# A low-barrier patch with a resistance in its way

**Lecturer:** The contact is a model of nickel on n-type 4H-SiC at 300 K, with one circular low-barrier defect. How do the patch current, and the point where the surrounding area overtakes it, respond when we change one thing at a time? We predict the sign and size first, then calculate.

**Student:** Before I predict anything, what exactly is in the model?

**Lecturer:** Two independent parallel branches, both with thermionic emission. Forward voltage $V$ is positive, a barrier $\phi$ is quoted in volts so that its energy is $q\phi$, and $b=q/(kT)$. The barriers don't depend on bias or temperature, and both junctions stay below flat band. The patch, with area $A_p$ and barrier $\phi_p$, has a series resistance $R$. The surrounding area $A_h$, with barrier $\phi_h$, has none:

$$I=I_s\left(e^{b(V-IR)}-1\right),\qquad I_h=I_{s,h}\left(e^{bV}-1\right),$$

$$I_s=A_pA^*T^2e^{-b\phi_p},\qquad I_{s,h}=A_hA^*T^2e^{-b\phi_h}.$$

For $R$ I take the spreading resistance of an equipotential disk of radius $a$ on a uniform half-space of resistivity $\rho$, $R=\rho/(4a)$.

**Student:** And the numbers?

**Lecturer:** All device parameters are assumed, so the results belong to the model: $\phi_p$ = 1.0 V, $\phi_h$ = 1.5 V, $a$ = 5000 nm, $\rho$ = 1 Ω cm, $A_h$ = 0.001 cm² and a Richardson constant $A^*$ = 150 A cm⁻² K⁻². They give $R$ = 500 Ω and $I_s$ = 1.68 × 10⁻¹⁶ A.

## Solving for the current

**Student:** The current sits on both sides of the patch equation. Don't we need iteration?

**Lecturer:** Add $I_s$ to both sides and set $w=bR(I+I_s)$. Since $-bIR=-w+bRI_s$, the equation becomes

$$we^w=bRI_s\,e^{b(V+I_sR)}.$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$, and here its real branch for positive $z$ applies. Hence

$$\boxed{I=\frac{1}{bR}\,W\!\left(bRI_s\,e^{b(V+I_sR)}\right)-I_s}$$

**Student:** Where does the exponential bend?

**Lecturer:** Take the logarithm, $\ln w+w=\ln(bRI_s)+b(V+I_sR)$, and differentiate:

$$\frac{d\ln(I+I_s)}{dV}=\frac{b}{1+w}.$$

The slope has dropped to half of $b$ at $w=1$, which means $I+I_s=1/(bR)$. In our model $1/(bR)$ is 5.17 × 10⁻⁵ A, reached at 0.710 V.

We'll watch the patch at two biases, 0.5 V and 0.9 V, one on each side of the bend. Its currents there are 4.22 × 10⁻⁸ A and 3.36 × 10⁻⁴ A. Both are far above $I_s$, and $bRI_s$ is 3.26 × 10⁻¹². So for the reasoning I drop $I_s$ against $I$ and $bRI_s$ against one:

$$we^w=z,\qquad w=bRI,\qquad z=bRI_s\,e^{bV}.$$

## Where the surrounding area takes over

**Student:** The patch has the lower barrier. Why should it ever lose?

**Lecturer:** Its junction doesn't receive the full voltage. In the same forward range $I_h=I_{s,h}e^{bV}$, so with $r=I_s/I_{s,h}$

$$\frac{I_h}{I}=\frac{e^{bV}}{r\,e^{b(V-IR)}}=\frac{e^{w}}{r}.$$

For $r>1$ the two currents are equal at $w=\ln r$. This crossover, marked by the index $x$, lies at

$$I_x=\frac{\ln r}{bR},\qquad V_x=\frac1b\ln\frac{\ln r}{bRI_{s,h}}.$$

Putting in the saturation currents gives

$$I_xR=\phi_h-\phi_p-\frac{kT}{q}\ln\frac{A_h}{A_p}.$$

So the resistor must absorb the barrier difference, less a correction for the areas. In our model $\ln r$ = 12.2, $I_x$ = 6.30 × 10⁻⁴ A and $V_x$ = 1.06 V.

**Student:** Equal currents don't yet make a double bump.

**Lecturer:** Look at the slope of the total current on a logarithmic scale. With $\eta=I_h/I$,

$$\frac1b\frac{d\ln(I+I_h)}{dV}=\frac{\frac{1}{1+w}+\eta}{1+\eta}=1-\frac{w}{(1+w)(1+\eta)}.$$

This tends to 1 for small $w$, falls below 1, and returns to 1 as $\eta=e^w/r$ grows without limit. The curve therefore bends over and then steepens again, which gives the two bumps. At the crossover the scaled slope is 0.538.

Forward voltage $V$ is varied in the plot of the two branch currents and their sum, with the contact held at 300 K, $\phi_p$ = 1.0 V, $\phi_h$ = 1.5 V, $a$ = 5000 nm, $\rho$ = 1 Ω cm and $A_h$ = 0.001 cm². The total first follows the patch and bends over with it, then steepens again as the surrounding area takes over around $V_x$.

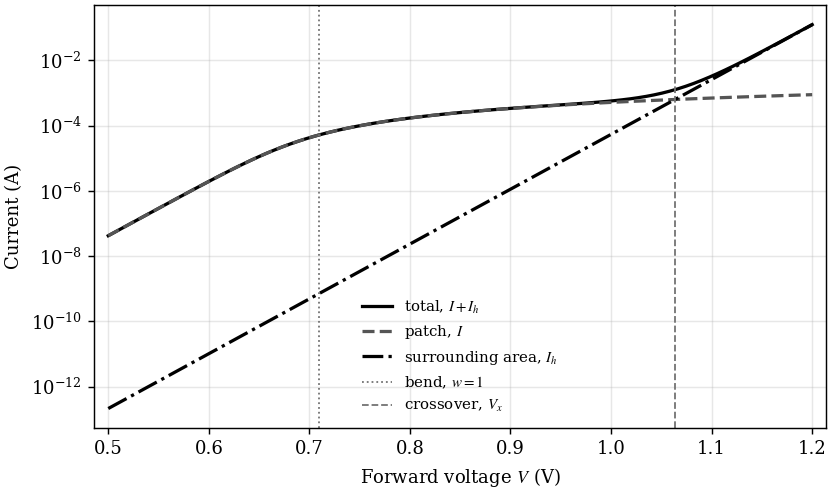

## Change 1: double the resistivity

**Lecturer:** The resistivity doubles, and everything else stays. Predict.

**Student:** $R$ doubles, so the patch current halves. And the whole curve, crossover included, moves to higher voltage.

**Lecturer:** Test the first claim with the logarithm of $we^w=z$. At fixed $V$,

$$\frac{\partial\ln I}{\partial\ln R}=\frac{1}{1+w}-1=-\frac{w}{1+w}.$$

**Student:** So far below the bend almost nothing happens. Above it the exponent goes towards −1, but never gets there.

**Lecturer:** Right. The exponent stays above −1, so $IR$ rises with $R$ and the junction is left with less voltage. The factor is $W(2z)/(2W(z))$, which lies between 1/2 and 1. Now your crossover.

**Student:** $r$ doesn't contain $R$. So $I_x$ halves exactly in these formulas, and $V_x$ goes... down?

**Lecturer:** Down, by $(kT/q)\ln2$. The surrounding area follows its old curve and has to reach only half the current. The calculation gives patch-current factors of 0.999 at 0.5 V and 0.547 at 0.9 V, and a crossover shift of −17.9 mV.

## Change 2: lower the patch barrier

**Lecturer:** Lower $\phi_p$ by $\delta$ = 50 mV.

**Student:** This one is plain thermionic emission. $I_s$ grows by $e^{b\delta}$, here 6.92, and so does the current.

**Lecturer:** $I_s$ does. For the current, write the logarithmic equation before and after, and subtract:

$$w'-w=b\delta-\ln\frac{w'}{w}.$$

**Student:** $w'$ exceeds $w$, so the logarithm is positive and $w'-w<b\delta$. The current can't gain more than $\delta/R$.

**Lecturer:** That cap is 1.00 × 10⁻⁴ A. At 0.9 V the calculated gain is 8.80 × 10⁻⁵ A, a factor of 1.26. At 0.5 V the factor is 6.88.

**Student:** But a stronger patch must hold off the surrounding area for much longer.

**Lecturer:** In current, $I_x$ rises by $\delta/R$. In voltage, $\ln r$ rises by $b\delta$, and $V_x$ contains the logarithm of that logarithm:

$$\Delta V_x=\frac{kT}{q}\ln\left(1+\frac{b\delta}{\ln r}\right).$$

That is 3.81 mV, smaller than $\delta$ itself.

## Change 3: double the patch radius

**Student:** Four times the area, four times the current. Surely that's safe.

**Lecturer:** We keep $A_h$ fixed. What happens to $R$?

**Student:** It halves, because $R=\rho/(4a)$. Then $z$ only doubles, and the current factor is $2W(2z)/W(z)$.

**Lecturer:** Bound it. $W$ increases, so the factor exceeds 2. And $W(2z)/W(z)=2e^{-[W(2z)-W(z)]}$ is below 2, so the factor stays below 4. The area rule belongs to the low-current end, and the radius rule to the resistive end. We find 4.00 at 0.5 V and 2.19 at 0.9 V.

**Student:** Then the crossover current more than doubles, since $r$ grows by 4 as well. The surrounding area needs extra voltage to reach it.

**Lecturer:** Correct in both signs. $I_x$ grows by 2.23, and $V_x$ shifts by 20.7 mV.

## Change 4: heat the contact

**Lecturer:** Raise the temperature to 350 K, with $R$ and $A^*$ held fixed.

**Student:** If the resistor limits the current and $R$ doesn't change, the current at 0.9 V shouldn't change either.

**Lecturer:** The resistor gets what the junction leaves. The junction voltage is

$$u=\phi_p-\frac{kT}{q}\ln\frac{A_pA^*T^2}{I},\qquad IR=V-u,$$

and the logarithm is positive here. Suppose the current stayed the same or fell on heating.

**Student:** Then the logarithm would grow, $u$ would fall, and $IR$ would rise. That's a contradiction, so the current must rise.

**Lecturer:** And you have a cap again. The gain in $IR$ is less than the fall of $u$ taken at the old current, because a larger current raises $u$. The cap is 53.9 mV, and the calculated gain is 46.6 mV. The current factor is 1.28 at 0.9 V, but 21.3 at 0.5 V, where the exponential is still in charge.

**Student:** So heat helps the patch, and the crossover moves up.

**Lecturer:** Check the formula for $I_xR$. The area term carries $kT/q$, and $A_h>A_p$.

**Student:** It subtracts more, so $I_x$ falls. The high barrier gains more from heating than the low one does.

**Lecturer:** For the voltage use $V_x=\phi_h-(kT/q)\ln(A_hA^*T^2/I_x)$. The logarithm is positive and grows, so $V_x$ falls too, by 85.1 mV.

## Change 5: double the surrounding area

**Lecturer:** Last one, and you do it alone. $A_h$ doubles.

**Student:** The patch doesn't notice, because the branches are independent. $r$ halves, so $I_xR$ drops by $(kT/q)\ln2$. The surrounding area carries twice the current at each voltage and has a lower target, so $V_x$ falls by slightly more than $(kT/q)\ln2$.

**Lecturer:** The calculation gives a fall of 19.4 mV, against 17.9 mV for $(kT/q)\ln2$. Here are all five responses, with factors relative to the original contact:

| Change | $I$ at 0.5 V | $I$ at 0.9 V | $I_x$ | Shift of $V_x$ (mV) |
|---|---|---|---|---|
| Resistivity doubled | 0.999 | 0.547 | 1/2 | −17.9 |
| Patch barrier lowered by 50 mV | 6.88 | 1.26 | 1.16 | 3.81 |
| Patch radius doubled | 4.00 | 2.19 | 2.23 | 20.7 |
| Heated to 350 K | 21.3 | 1.28 | 0.902 | −85.1 |
| Surrounding area doubled | 1 | 1 | 0.943 | −19.4 |

**Student:** So I ask first which side of the bend I'm on. Below it, I follow $I_se^{bV}$. Above it, I follow the voltage left for $R$.

**Lecturer:** And for the crossover, ask two things: what current the surrounding area must reach, and what voltage it needs to get there.